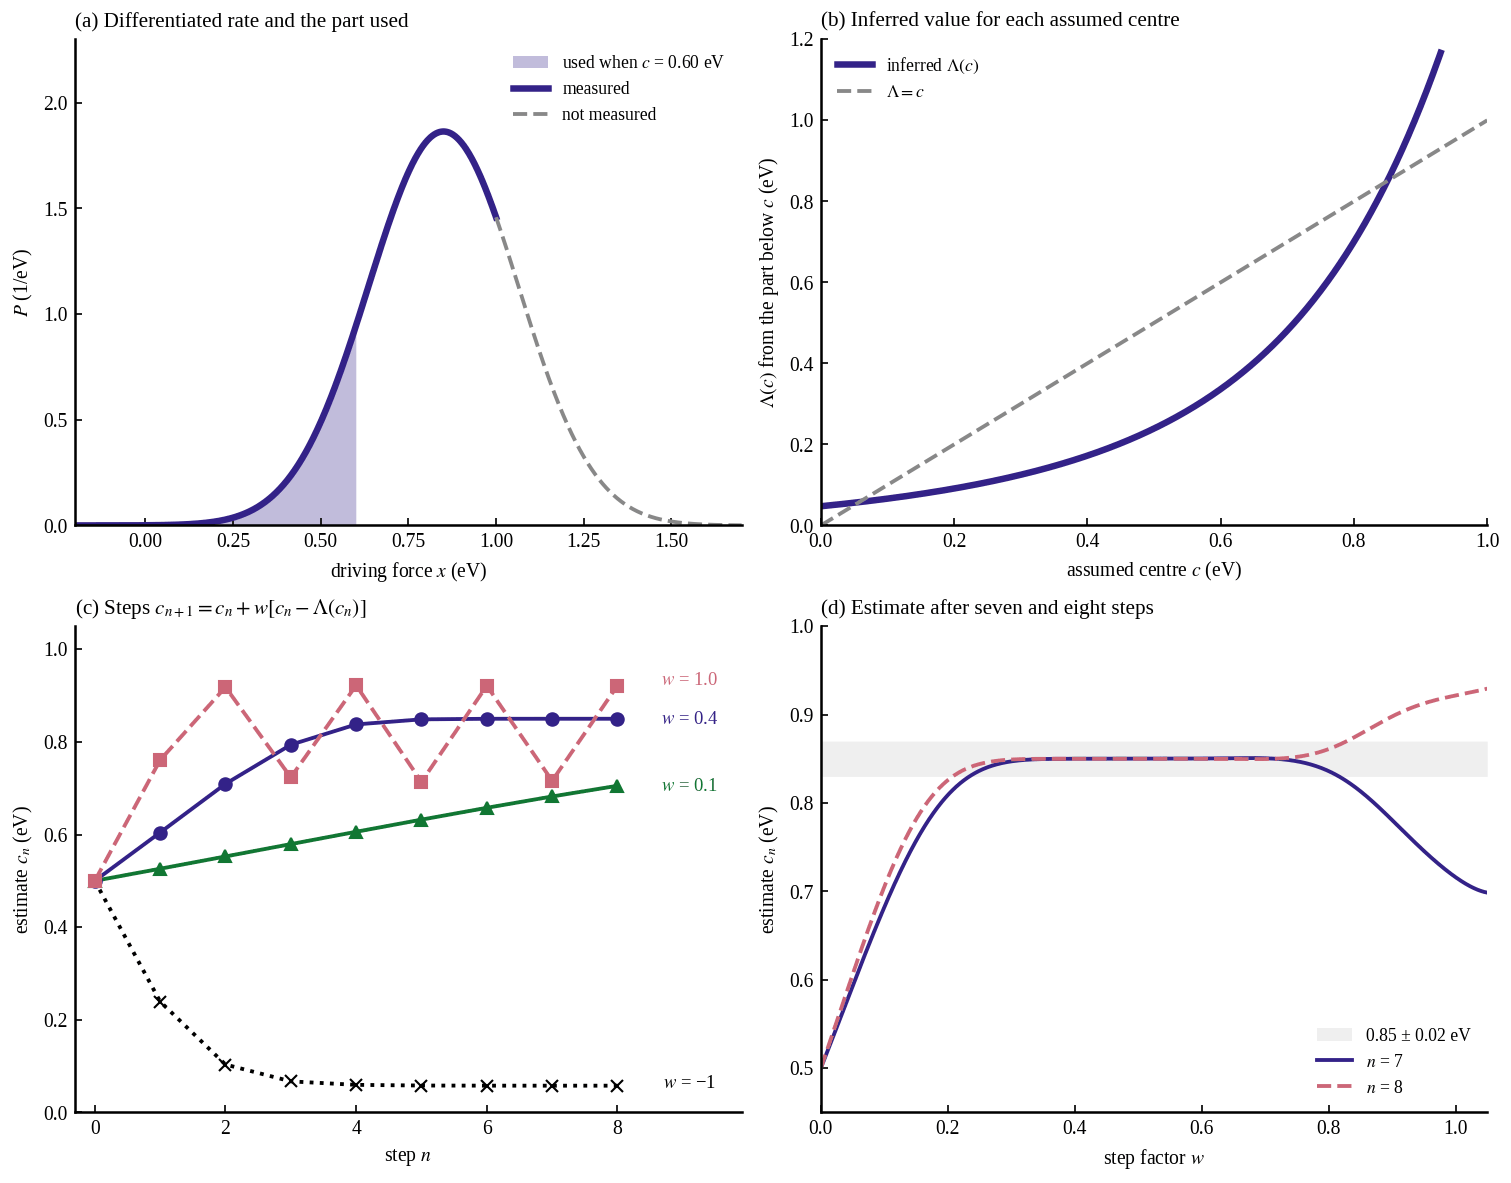

Suppose you need a molecule's reorganisation energy $\lambda$ to within 0.02 eV, in at most eight steps, from electrode data that stop at 1.00 eV. The setting to choose is the step factor $w$. The curves are calculated, noise-free, for a redox group tethered to a metal at room temperature.

**1. See what is being solved (a, b).** The differentiated reduction rate $P$ is symmetric about $\lambda$, so its lower half contains the full width information. Assume a centre $c$, take the mean square distance from $c$ of the part below it, and convert that into a reorganisation energy $\Lambda(c)$. A consistent answer has $\Lambda=c$. Panel (b) offers two. Carry each back to panel (a): only one sits under the maximum.

**2. Turn a slope into a setting (b).** Near the upper crossing, read $\Lambda\approx0.70$ eV at $c=0.80$ eV and about 1.04 eV at $c=0.90$ eV. The slope is $0.34/0.10=3.4$, so each step multiplies a small error by

$$1+w(1-3.4)=1-2.4w.$$

This vanishes at $w\approx0.42$. Its size reaches 1 at $w=0$ and again at $w\approx0.83$; between them, small errors shrink.

**3. Check the sign and the pace (c).** Simply replacing $c$ by $\Lambda(c)$ means $w=-1$. The multiplier is then 3.4, which drives the estimate away from the wanted crossing; follow the crosses to see where it settles. At $w=1$ the multiplier is $-1.4$: the negative sign makes the estimate jump across the answer, and the zigzag persists.

**4. Choose with a margin (d).** Find the range of $w$ where both curves lie inside the grey band. Agreement between them is not enough: they also meet at $w=0$, where nothing moves. Then choose a value well away from both ends of the range. Taking $w=0.4$ does this and nearly cancels the error at each step near the answer. The range you read holds for a start at 0.50 eV; for another peak or start, redraw (b) and (d).